**Friction in the stiffness–conductance analogy**

Dear Clara,

The stiffness you read in a small force cycle gives the thermal conductance of the wafer–chuck contact without a correction if the touching spots carry no shear traction. I drop that assumption here, let the spots stick during the cycle, and work out what changes for silicon on alumina.

**Where the assumption enters**

Take two linear, isotropic half-spaces that touch on a set of spots $A$. Let $p$ be the increment of contact pressure, positive in compression, $F$ its integral over $A$, and $\delta$ the increment of approach. The solids have shear moduli $\mu_i$, Poisson ratios $\nu_i$ and conductivities $k_i$, with

$$\frac{2}{E^*}=\frac{1-\nu_1}{\mu_1}+\frac{1-\nu_2}{\mu_2},\qquad k_s=\frac{2k_1k_2}{k_1+k_2}.$$

Without shear traction, the pressure increment obeys, on $A$,

$$\frac{1}{\pi E^*}\int_A\frac{p(\mathbf r')\,dA'}{|\mathbf r-\mathbf r'|}=\delta .$$

For the heat problem I assume that all heat crosses in the spots, so that gas and radiation carry none, and that temperature is continuous there. With $\Theta$ the temperature difference between the two bodies far from the spots, the heat flux $j$ obeys

$$\frac{1}{\pi k_s}\int_A\frac{j(\mathbf r')\,dA'}{|\mathbf r-\mathbf r'|}=\Theta .$$

The two equations have the same solution up to a factor. With $K_0=F/\delta$ the frictionless stiffness, the conductance is therefore

$$G=\frac{k_s}{E^*}K_0$$

for any shape of $A$. In frictionless loading without adhesion, newly touching area starts at zero pressure, so $K_0$ is also the slope $dF/d\delta$ of the loading curve.

Shear traction alters the first equation and leaves the second alone. To see how, load the half-space $z>0$ with an inward pressure $p\cos qx$ and a shear traction $s\sin qx$ along $x$. The plane-strain displacements are

$$u_z=\frac{e^{-qz}}{2\mu q}\big\{[2(1-\nu)+qz]\,p-[1-2\nu+qz]\,s\big\}\cos qx,$$

$$u_x=\frac{e^{-qz}}{2\mu q}\big\{[2(1-\nu)-qz]\,s-[1-2\nu-qz]\,p\big\}\sin qx .$$

Pressure thus drags the surface sideways. The second body feels the same $p$ and the opposite $s$. At the interface, the summed normal displacement $w$ and the tangential mismatch $v$ have amplitudes

$$w=\frac{2}{E^*q}(p-\beta s),\qquad v=\frac{2}{E^*q}(s-\beta p),$$

$$\beta=\frac{E^*}{4}\left(\frac{1-2\nu_1}{\mu_1}-\frac{1-2\nu_2}{\mu_2}\right).$$

Setting $s=0$ recovers the analogy. If the spots stick, $v$ must vanish on $A$ instead, and $s$ is then nonzero unless $\beta=0$.

**A bound for any spot pattern**

The stuck stiffness $K$ follows from minimum complementary energy: at fixed $F$, the minimum of the energy over all tractions supported on $A$ is half of $F^2/K$. Each Fourier component contributes in proportion to

$$\frac1q\left(p^2+s^2-2\beta ps\right)=\frac1q\left[(s-\beta p)^2+(1-\beta^2)p^2\right],$$

and shear transverse to the wavevector adds a further positive term. The choice $s=0$ is allowed, so sticking cannot lower the stiffness. Dropping the positive squares gives the other side:

$$K_0\le K\le\frac{K_0}{1-\beta^2}.$$

Since $G$ is tied to $K_0$, the conductance lies between $(1-\beta^2)$ and $1$ times the reading $(k_s/E^*)K$. For a periodic, nominally flat interface the same argument holds with the $q=0$ component left out, which removes the uniform strain of the solids.

**The first correction for round spots**

Reversing the signs of $\beta$ and $s$ together leaves the energy unchanged, so the correction starts at order $\beta^2$. For a disc of radius $a$ with radial shear traction $\tau$, define

$$\hat p(\xi)=\int_0^a pJ_0(\xi r)\,r\,dr,\qquad \hat\tau(\xi)=\int_0^a\tau J_1(\xi r)\,r\,dr .$$

The energy becomes

$$W=\frac{2\pi}{E^*}\int_0^\infty(\hat p^2+\hat\tau^2-2\beta\hat p\hat\tau)\,d\xi .$$

The frictionless pressure is $p_0=F/(2\pi a\sqrt{a^2-r^2})$, with $\hat p_0=F\sin(\xi a)/(2\pi a\xi)$. It gives $K_0=2E^*a$.

To first order in $\beta$, sticking requires

$$\int_0^\infty(\hat\tau-\beta\hat p_0)J_1(\xi r)\,d\xi=0\qquad(r<a).$$

Write $\hat\tau=\frac{\beta F}{2\pi a}\int_0^a\psi(t)\sin(\xi t)\,dt$, which keeps the traction inside the disc. The condition turns into an Abel equation:

$$\int_0^r\frac{t\,\psi(t)}{\sqrt{r^2-t^2}}\,dt=a-\sqrt{a^2-r^2},\qquad \psi(t)=\frac2\pi\,\mathrm{artanh}\frac ta .$$

At this $\hat\tau$ the cross term equals $-2\int\hat\tau^2d\xi$, so the energy falls by the fraction

$$\frac{\int\hat\tau^2d\xi}{\int\hat p_0^2d\xi}=\frac{\beta^2}{a}\int_0^a\psi^2dt=\frac{4\beta^2}{\pi^2}\int_0^\infty\frac{y^2\,dy}{\cosh^2y}=\frac{\beta^2}{3},$$

where $t=a\tanh y$ and the last integral is $\pi^2/12$. The pressure itself shifts at order $\beta^2$. Because $p_0$ minimises the frictionless energy, that shift enters $W$ at order $\beta^4$. Hence

$$K=K_0\left(1+\frac{\beta^2}{3}\right),\qquad G=\frac{k_s}{E^*}K\left(1-\frac{\beta^2}{3}\right),$$

both up to order $\beta^4$. The radius has dropped out of the factor, so it also holds for many discs of different sizes that act independently and share the same $\delta$.

**Your wafer on the chuck**

For silicon I use the compiled constants $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018). I replace the cubic crystal by an isotropic model with the Voigt averages

$$B=\frac{C_{11}+2C_{12}}{3},\quad \mu_1=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad \nu_1=\frac{3B-2\mu_1}{6B+2\mu_1}.$$

This gives $\mu_1$ = 68.0 GPa and $\nu_1$ = 0.218. For the alumina I assume a Young's modulus of 370 GPa and a Poisson ratio of 0.22, with $\mu_2=E_2/[2(1+\nu_2)]$. Then:

| Quantity | Value |
|---|---|
| $E^*$ | 120 GPa |
| $\beta$ | 0.138 |
| correction for independent round spots, $\beta^2/3$ | 0.64 % |
| bound for any spot pattern, $\beta^2$ | 1.9 % |

To put this in conductance units, take a rough interface whose frictionless pressure falls with mean separation $u$ as $e^{-u/u_0}$. Its stiffness per area is $p_c/u_0$ at clamping pressure $p_c$, so

$$h=\frac{k_s\,p_c}{E^*u_0}.$$

With the compiled silicon conductivity of 130 W/(m K) (Ioffe Institute), an assumed 30 W/(m K) for alumina, an assumed $u_0$ of 500 nm and a clamping pressure of 10 kPa, this model gives $h$ = 8.11 W/(m² K). If its spots act as independent discs and stick during your cycle, the uncorrected stiffness reading is too high by 0.052 W/(m² K). For any other spot pattern, the overestimate is at most a fraction $\beta^2$ of the reading. Both fractions are independent of the clamping pressure, so pressing harder does not remove the error.

Both fractions fall to zero at a chuck modulus $E_2$ of 165 GPa, where $\beta$ changes sign, and grow on either side of it. The curves show the correction $\beta^2/3$ for independent round spots and the bound $\beta^2$ for any spot pattern against $E_2$, with the silicon constants and $\nu_2$ = 0.22 held fixed. The vertical line marks the modulus assumed for your alumina chuck.

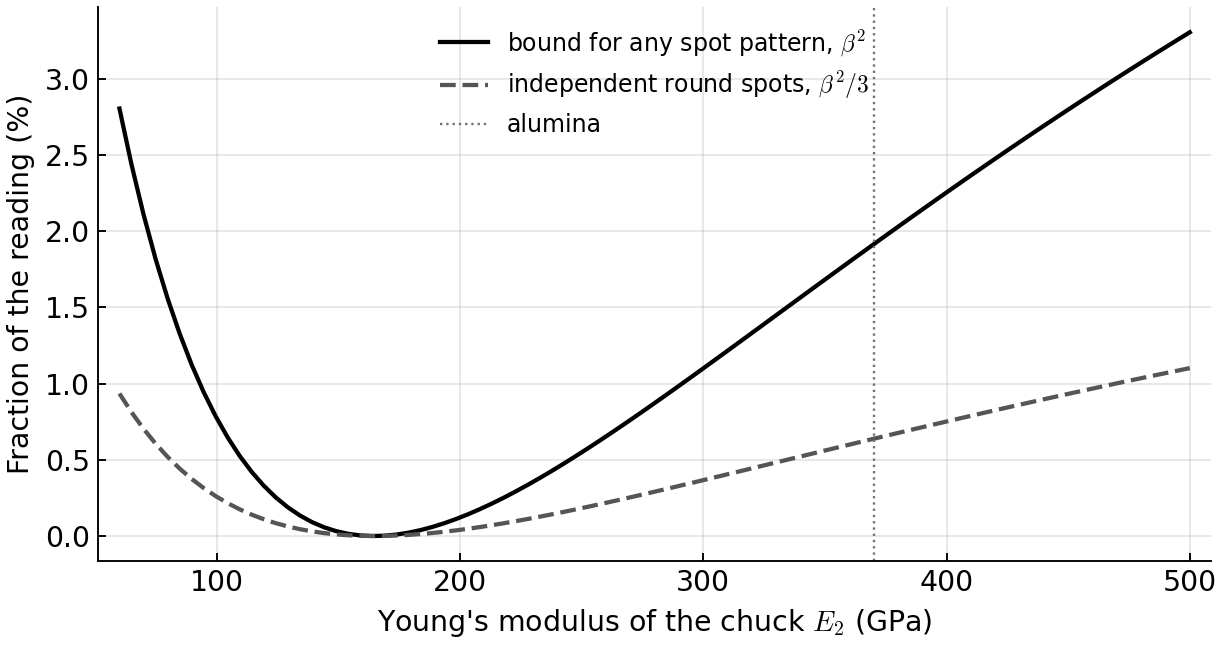

